# Trichlorosilane and the crossover pressure of silicon tetrachloride

## The four-gas result

Silicon tetrahalide SiX$_4$ in hydrogen can deposit silicon or remove it. Two equilibria describe the competition:

$$\mathrm{SiX_4+2H_2\rightleftharpoons Si(s)+4HX},\qquad K_1=\frac{p_{\mathrm{HX}}^4}{p_4\,p_{\mathrm H}^2},$$

$$\mathrm{SiX_4+Si(s)\rightleftharpoons 2SiX_2},\qquad K_2=\frac{p_2^2}{p_4}.$$

Here $p_4$, $p_2$, $p_{\mathrm{HX}}$ and $p_{\mathrm H}$ are the equilibrium partial pressures of SiX$_4$, SiX$_2$, HX and H$_2$. Each is divided by the standard pressure of 1 bar, so that the pressures in the formulas and the equilibrium constants are pure numbers. The gases are ideal, the solid is pure silicon of unit activity, and the feed contains SiX$_4$ and H$_2$ alone.

The feed brings four X atoms per silicon atom, and all X stays in the gas. The amount of solid is therefore unchanged when the equilibrated gas still holds four X atoms per silicon atom. If the four gases named above are the whole gas phase, this condition reads

$$4p_4+2p_2+p_{\mathrm{HX}}=4(p_4+p_2)\quad\Longrightarrow\quad p_{\mathrm{HX}}=2p_2 .$$

Raising this to the fourth power and inserting the two equilibria gives $K_1p_4p_{\mathrm H}^2=16K_2^2p_4^2$. The crossover pressure is then

$$p_4^{(0)}=\frac{K_1\,p_{\mathrm H}^2}{16K_2^2}.$$

## Where the assumption enters

The equilibrium constants hold whether or not other gases are present. The list of gases enters at one step, the atom balance $p_{\mathrm{HX}}=2p_2$. Another silicon halide with fewer than four X atoms per silicon atom changes that balance.

The assumption examined here is the absence of the trihalosilane SiHX$_3$, which is trichlorosilane for X = Cl. It forms by

$$\mathrm{SiX_4+H_2\rightleftharpoons SiHX_3+HX},\qquad K_3=\frac{p_3\,p_{\mathrm{HX}}}{p_4\,p_{\mathrm H}},$$

where $p_3$ is its partial pressure. All other premises are kept, and SiHX$_3$ is the one gas added.

Let $D$ be four times the silicon content of the gas minus its X content, both expressed as partial pressures:

$$D=4(p_4+p_2+p_3)-(4p_4+2p_2+3p_3+p_{\mathrm{HX}})=2p_2+p_3-p_{\mathrm{HX}} .$$

Positive $D$ means that the gas has taken up silicon from the solid, which is etching. Negative $D$ means deposition. The new crossover condition is $p_{\mathrm{HX}}=2p_2+p_3$.

## The balance in one variable

Compare states with the same $p_{\mathrm H}$, and measure the tetrahalide pressure against the four-gas result by

$$y=\left(\frac{p_4}{p_4^{(0)}}\right)^{1/4}.$$

From $K_1$, $p_{\mathrm{HX}}$ varies as $p_4^{1/4}$ and hence as $y$. From $K_2$, $p_2$ varies as $p_4^{1/2}$ and hence as $y^2$. At $y=1$ the two satisfy $2p_2=p_{\mathrm{HX}}$, so at any $y$

$$\frac{2p_2}{p_{\mathrm{HX}}}=y .$$

For the trihalosilane, the third equilibrium gives

$$\frac{p_3}{p_{\mathrm{HX}}}=\frac{K_3p_4p_{\mathrm H}}{p_{\mathrm{HX}}^2}.$$

Since $p_4=p_2^2/K_2$ and $p_2=y\,p_{\mathrm{HX}}/2$, this becomes

$$\frac{p_3}{p_{\mathrm{HX}}}=\delta y^2,\qquad \delta=\frac{K_3\,p_{\mathrm H}}{4K_2}.$$

The balance is now

$$\frac{D}{p_{\mathrm{HX}}}=y+\delta y^2-1 .$$

The right-hand side rises with $y$ for $y>0$. It therefore has a single positive zero, with deposition below it and etching above it. At the old crossover, $y=1$, it equals $\delta>0$. A gas that the four-gas balance calls neutral thus etches once SiHX$_3$ is admitted, and the crossover of the five-gas model lies at lower $p_4$.

The constant $K_1$ has dropped out of $\delta$. The reason is visible in the combined reaction

$$\mathrm{2SiX_2+H_2\rightleftharpoons Si(s)+SiHX_3+HX},$$

whose equilibrium constant is $K_3/K_2$. It relates SiX$_2$ and SiHX$_3$ without involving SiX$_4$, and the condition $2p_2=p_{\mathrm{HX}}$ at the old crossover fixes the remaining pressure ratio.

## The first correction

For small $\delta$ put $y=1-\eta$. The condition $y+\delta y^2=1$ becomes $\eta=\delta(1-\eta)^2$, so $\eta=\delta$ to first order. Because $p_4$ is proportional to $y^4$, the relative shift is four times as large:

$$p_4=p_4^{(0)}\left[1-4\delta+O(\delta^2)\right]
=\frac{K_1p_{\mathrm H}^2}{16K_2^2}\left[1-\frac{K_3p_{\mathrm H}}{K_2}+O(\delta^2)\right].$$

The quadratic equation also has a closed solution, which serves when $\delta$ is not small:

$$\frac{p_4}{p_4^{(0)}}=r(\delta)=\left(\frac{2}{1+\sqrt{1+4\delta}}\right)^4=1-4\delta+14\delta^2+O(\delta^3).$$

The linear form can be placed relative to this solution. Since $\sqrt{1+4\delta}<1+2\delta$ for $\delta>0$, the denominator is smaller than $2(1+\delta)$. With Bernoulli's inequality,

$$r(\delta)>\frac{1}{(1+\delta)^4}>1-4\delta .$$

The first correction therefore overstates the reduction of the crossover pressure. For $\delta>1/4$ it even gives a negative pressure, while $r$ stays positive.

How far can the first correction be trusted as $\delta$ grows? The plot compares it with the closed solution for the crossover pressure relative to the four-gas result, with $p_{\mathrm H}$ the same in both models. The curves start together with the same slope and then separate; where the straight line reaches zero, at $\delta=1/4$, the closed solution still gives 47.1 % of the four-gas pressure.

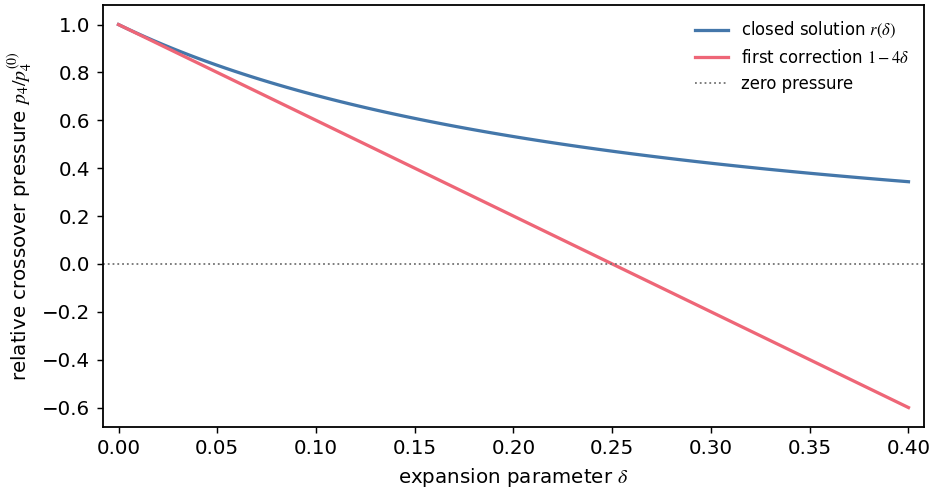

## Size for silicon tetrachloride in hydrogen

Take X = Cl, a temperature of 1500 K and a hydrogen partial pressure of 1 bar in the equilibrated gas. The equilibrium constants are assumed parameters of a model system: $K_1=$ 0.02, $K_2=$ 0.2 and $K_3=$ 0.1. The numbers that follow are results of this model.

The four-gas crossover lies at $p_4^{(0)}=$ 0.0312 bar. The expansion parameter is $\delta=$ 0.125, so the first correction lowers the crossover pressure by 50 %, to 0.0156 bar. The closed solution lowers it by 34.7 %, to 0.0204 bar. Here the first correction gives the direction of the shift, but the closed solution is needed for its size.

At the corrected crossover the gas contains 0.0639 bar of SiCl$_2$, 0.0144 bar of SiHCl$_3$ and 0.142 bar of HCl. The trichlorosilane pressure is 10.1 % of the HCl pressure. This is the share of the balance $p_{\mathrm{HX}}=2p_2+p_3$ that the four-gas model leaves out.

The size of the correction depends on the assumed $K_3$. A set of assumed values, with $K_2$ and $p_{\mathrm H}$ unchanged, gives:

| $K_3$ | $\delta$ | $1-4\delta$ | $r(\delta)$ |
|---:|---:|---:|---:|
| 0.0100 | 0.0125 | 0.950 | 0.952 |
| 0.0300 | 0.0375 | 0.850 | 0.867 |
| 0.100 | 0.125 | 0.500 | 0.653 |
| 0.300 | 0.375 | −0.500 | 0.360 |

The same dependence can be stated as a Gibbs energy. For the combined reaction, written for two SiX$_2$ molecules,

$$\Delta G^\circ=-RT\ln\frac{K_3}{K_2},\qquad 4\delta=p_{\mathrm H}\,e^{-\Delta G^\circ/RT}.$$

The assumed constants correspond to $\Delta G^\circ=$ 8.64 kJ/mol. To find when SiHX$_3$ may be left out at a chosen tolerance, let $f$ be the allowed fractional reduction of the crossover pressure. Then

$$y_f=(1-f)^{1/4},\qquad \delta_f=\frac{1-y_f}{y_f^2},\qquad \Delta G_f^\circ=RT\ln\frac{p_{\mathrm H}}{4\delta_f}.$$

For $f=$ 0.1 the threshold is 27.6 kJ/mol. A larger $\Delta G^\circ$ makes $\delta$ smaller and keeps the reduction below $f$. The model's value lies below the threshold, so at this tolerance trichlorosilane has to be included.

## Fixed total pressure and the feed

The comparison so far holds the hydrogen partial pressure fixed. If instead the total pressure is 1 bar, the hydrogen pressure must be found together with the crossover. Let

$$s=\frac{p_{\mathrm H}}{4}\sqrt{\frac{K_1}{K_2}},$$

which is the SiX$_2$ pressure at $y=1$. At the corrected crossover, $p_2=sy^2$, $p_{\mathrm{HX}}=2sy$ and $p_3=p_{\mathrm{HX}}-2p_2=2sy(1-y)$. The sum of all partial pressures, $P$, is then

$$P=p_{\mathrm H}+\frac{K_1p_{\mathrm H}^2}{16K_2^2}\,y^4+s\,(4y-y^2),\qquad
y=\frac{2}{1+\sqrt{1+K_3p_{\mathrm H}/K_2}} .$$

Setting $K_3=0$ gives $y=1$ and recovers the four-gas model. Solving for $p_{\mathrm H}$ in both cases gives 0.792 bar without SiHCl$_3$ and 0.806 bar with it. The crossover pressure of SiCl$_4$ falls from 0.0196 bar to 0.0143 bar, a reduction of 27.3 %.

The equilibrium pressure of SiCl$_4$ is not its pressure in the feed. At crossover no net silicon is exchanged with the solid, so the feed composition follows from the atoms in the gas. Its mole fraction of SiX$_4$ is

$$x=\frac{p_4+p_2+p_3}{p_4+p_2+p_3+p_{\mathrm H}+\tfrac12p_{\mathrm{HX}}+\tfrac12p_3}.$$

The last three terms of the denominator count the hydrogen atoms in pairs. At the fixed total pressure, $x$ falls from 8.78 % in the four-gas model to 8.19 % when trichlorosilane is included. The relative reduction is 6.71 %, smaller than that of $p_4$. The feed fraction counts the silicon held in SiHCl$_3$, whereas $p_4$ does not. In this model, omitting trichlorosilane therefore affects the crossover feed composition less than the equilibrium crossover pressure.